Dear colleague,

Two electron densities give you the polarisation charge and surface barrier of a capped structure, provided the AlGaN thicknesses differ. Take these readings, made up for the exercise. Two wafers have a GaN cap of $t=20$ nm on Al$_x$Ga$_{1-x}$N ($x=0.32$) over a GaN buffer. Wafer A has AlGaN thickness $d_A=20$ nm and sheet density $n_A=6.1 \times 10^{12}$ cm$^{-2}$; wafer B has $d_B=10$ nm and $n_B=3.2 \times 10^{12}$ cm$^{-2}$. Errors are independent, with standard deviations $s_n=1 \times 10^{11}$ cm$^{-2}$ per density and $s_l=0.2$ nm for each of the four thicknesses.

I assume undoped layers in equilibrium, fixed sheet charges $+\sigma$ and $-\sigma$ at the lower and upper AlGaN faces, no field deep in the buffer, and no holes. At the GaN surface the conduction edge lies $q\phi_b$ above the Fermi level, with $q$ the elementary charge. Both $\sigma$ and $\phi_b$ are taken independent of thickness. The permittivity $\varepsilon=10.4\,\varepsilon_0$ is the compiled GaN value along $c$ (Ioffe Institute), assumed for AlGaN too.

By Gauss's law, a channel density $n_s$ implies the downward field $qn_s/\varepsilon$ in the cap and $(qn_s-\sigma)/\varepsilon$ in the AlGaN. Follow the conduction edge down to the channel interface, where it lies $E_F$ below the Fermi level:
\begin{equation}
q\phi_b+\frac{q^2n_st}{\varepsilon}+\Delta E_c-\frac{q(\sigma-qn_s)d}{\varepsilon}-\Delta E_c=-E_F .
\end{equation}
The band offsets $\Delta E_c$ cancel, leaving
\begin{equation}\label{ns}
qn_s=\frac{\sigma d-\varepsilon(\phi_b+E_F/q)}{d+t}.
\end{equation}
I model the channel as a hard-walled triangular well of slope $q^2n_s/\varepsilon$, with assumed mass $m=0.2\,m_e$ and step-function occupation of its lowest spin-degenerate subband:
\begin{equation}
E_F=E_0+\frac{\pi\hbar^2n_s}{m},\qquad E_0=a\left(\frac{\hbar^2q^4n_s^2}{2m\varepsilon^2}\right)^{1/3},
\end{equation}
where $-a=-2.338$ is the first zero of the Airy function Ai.

To invert, rearrange (\ref{ns}):
\begin{equation}
y\equiv qn_s(d+t)+\varepsilon E_F/q=\sigma d-\varepsilon\phi_b .
\end{equation}
Varying the cap alone therefore cannot separate $\sigma$ from $\phi_b$. With $D=d_A-d_B$, your two wafers give
\begin{equation}
\sigma=\frac{y_A-y_B}{D},\qquad \phi_b=\frac{d_By_A-d_Ay_B}{\varepsilon D},
\end{equation}
so the model's parameters are $\sigma/q=1.56 \times 10^{13}$ cm$^{-2}$ and $\phi_b=0.81$ V.

To first order, errors on wafer $i$ obey
\begin{equation}
r_i\equiv qL_i\,\delta n_i+qn_i\,\delta t_i-(\sigma-qn_i)\,\delta d_i=d_i\,\delta\sigma-\varepsilon\,\delta\phi_b ,
\end{equation}
where
\begin{equation}
L=d+t+\frac{\varepsilon}{q^2}\frac{dE_F}{dn_s}=d+t+\frac{\varepsilon}{q^2}\left(\frac{2E_0}{3n_s}+\frac{\pi\hbar^2}{m}\right).
\end{equation}
The $r_i$ are independent, with variances
\begin{equation}
u_i^2=(qL_is_n)^2+\left[(qn_i)^2+(\sigma-qn_i)^2\right]s_l^2 .
\end{equation}
Since $\delta\sigma=(r_A-r_B)/D$ and $\delta\phi_b=(d_Br_A-d_Ar_B)/(\varepsilon D)$,
\begin{equation}
s_\sigma=\frac{\sqrt{u_A^2+u_B^2}}{D},\qquad s_\phi=\frac{\sqrt{d_B^2u_A^2+d_A^2u_B^2}}{\varepsilon D}.
\end{equation}
Thus $s_\sigma/q=6.4 \times 10^{11}$ cm$^{-2}$ (4.1\%) and $s_\phi=0.17$ V (21\%).

For a structure C with exactly $d=20$ nm and $t=2$ nm, (\ref{ns}) predicts $n_C=1.06 \times 10^{13}$ cm$^{-2}$: thickening the cap to 20 nm removes 42\% of the electrons. The parameter errors enter through $d_A\,\delta\sigma-\varepsilon\,\delta\phi_b=r_A$, so $n_C$ has standard deviation $u_A/(qL_C)$, or 1.9\%.

The sheet density $n_s$ from (\ref{ns}) is plotted against cap thickness for $d=20$ nm and $d=10$ nm, with $\sigma/q=1.56 \times 10^{13}$ cm$^{-2}$ and $\phi_b=0.81$ V held fixed. The curves pass through readings A and B by construction, and the prediction for C lies on the upper one. Over the range shown, both stay below $\sigma/q$ and fall as the cap thickens, most steeply for thin caps.

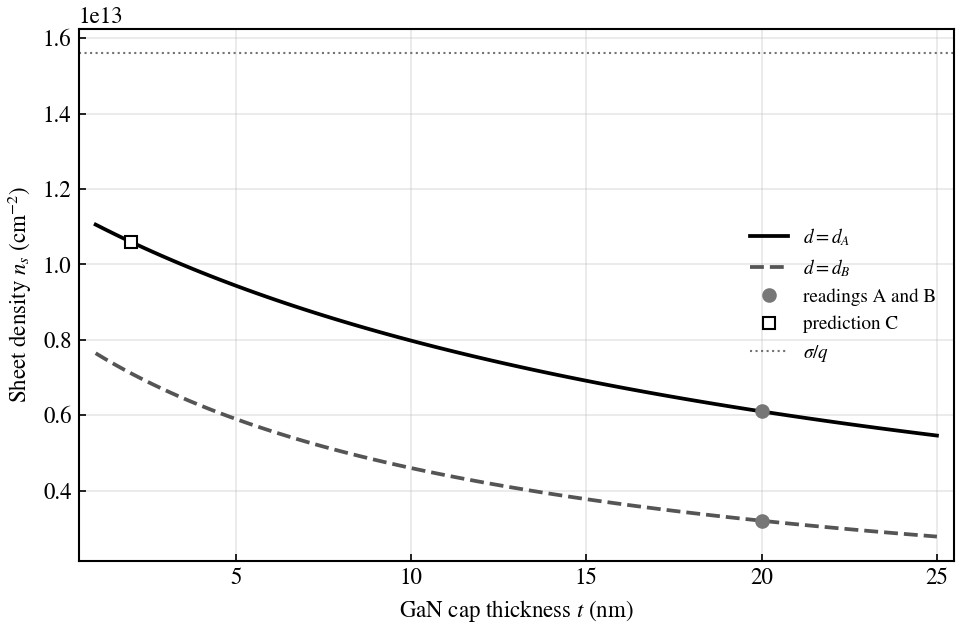

Finally, check the premises. In all three structures the model's second subband lies above the Fermi level. Assuming the AlGaN valence edge lies below GaN's, the valence edge peaks at the bottom of the cap, below the Fermi level by
\begin{equation}
M=E_g-q\phi_b-q^2n_st/\varepsilon ,
\end{equation}
with the compiled gap $E_g=3.44$ eV (Wing 2021). This margin is smallest for A, at 0.51 eV. Inserting $\delta\phi_b$ into $\delta M=-q\,\delta\phi_b-q^2(t\,\delta n_A+n_A\,\delta t_A)/\varepsilon$ and adding the six independent contributions in quadrature gives a standard deviation of 0.19 eV. The margin exceeds twice this, so your readings are consistent with no hole gas under the cap.